# What the slope of a Mott–Schottky plot counts

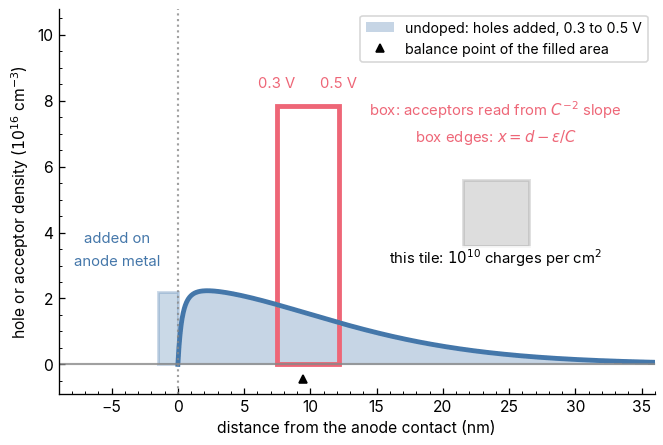

Many of us learned that a plot of $C^{-2}$ against voltage, with $C$ the capacitance per area, gives the dopant density from its slope. The red box here is such a result. Read its height on the left axis: that is the acceptor density you would report for this layer.

The layer has no acceptors. It is a calculated model diode, 100 nm thick, with values roughly typical of a polythiophene device. The anode, at the dotted line, injects holes easily. The cathode, far off to the right, blocks them.

Let me first say what the box would mean in a doped layer. There, a region next to the cathode is empty of holes. Raise the forward bias from 0.3 to 0.5 V and the edge of that region moves towards the cathode, from the left red side to the right one. The added holes fill the strip in between, exactly to the acceptor density. They would form the red box.

Now look at where the holes go in our undoped layer: the blue area. They diffuse in from the anode, and the field pushes them back. More forward bias weakens the field, so the cloud grows and spreads. Compare the top of the blue curve with the top of the box. The box is about three and a half times as high.

So has the capacitance miscounted? Let's check with the grey tile, which is 5 nm wide and 2 units high. Under the blue curve, the first 5 nm hold about one tile. The next 5 nm hold about 0.9. Everything further right adds roughly 1.4. The small block on the left is charge on the anode metal, drawn with a width so that you can see it, and it adds 0.3. Together:

$$1.0+0.9+1.4+0.3=3.6\ \text{tiles},$$

or about $3.6\times10^{10}$ charges per cm². Now multiply the height you read for the box by its width, just under 5 nm, and divide by the tile's 10 units. Within reading error, you get the same number. The count is right.

The position is right too. Find the black triangle under the axis, the balance point of all the added charge. It lies between the red sides. A capacitance tells you how much charge a voltage step adds, and from that the average distance of this charge from the cathode. It doesn't tell you how the charge is spread around that average.

This is where the density comes from. At each bias, the distance $\varepsilon/C$, with $\varepsilon$ the permittivity, runs from the cathode to the average position of the next small portion of charge. The red sides mark that position at the two voltages. The slope formula therefore gives

$$\text{reading}=\frac{\text{charges added per area}}{\text{shift of their average position}}.$$

In a doped layer, the shift is the width of the strip that was filled, so the ratio is a dopant density. Here the new holes enter across the whole cloud, over some 30 nm, while their average position creeps outwards by less than 5. Dividing by that small shift gives the tall box.

How would you tell the two cases apart in the laboratory? Change the bias, and watch whether the height stays. In this undoped diode, the local slope reads $1.2\times10^{17}$ cm⁻³ at 0.3 V, and at 0.66 V it has fallen to a minimum of $2.3\times10^{16}$. Give the same diode $10^{17}$ real acceptors per cm³, and it reads $1.0\times10^{17}$ at 0.3 V and at its minimum.

Near its minimum, though, even the undoped plot looks straight for about 60 mV, so a short straight piece proves little. Then make a second diode, twice as thick, with the same contacts. If injection sets the minimum reading, it drops about fourfold. Uniform doping well above that minimum would leave it where it was.

These numbers assume holes only, and no traps. A cathode that also injects electrons would need a new calculation.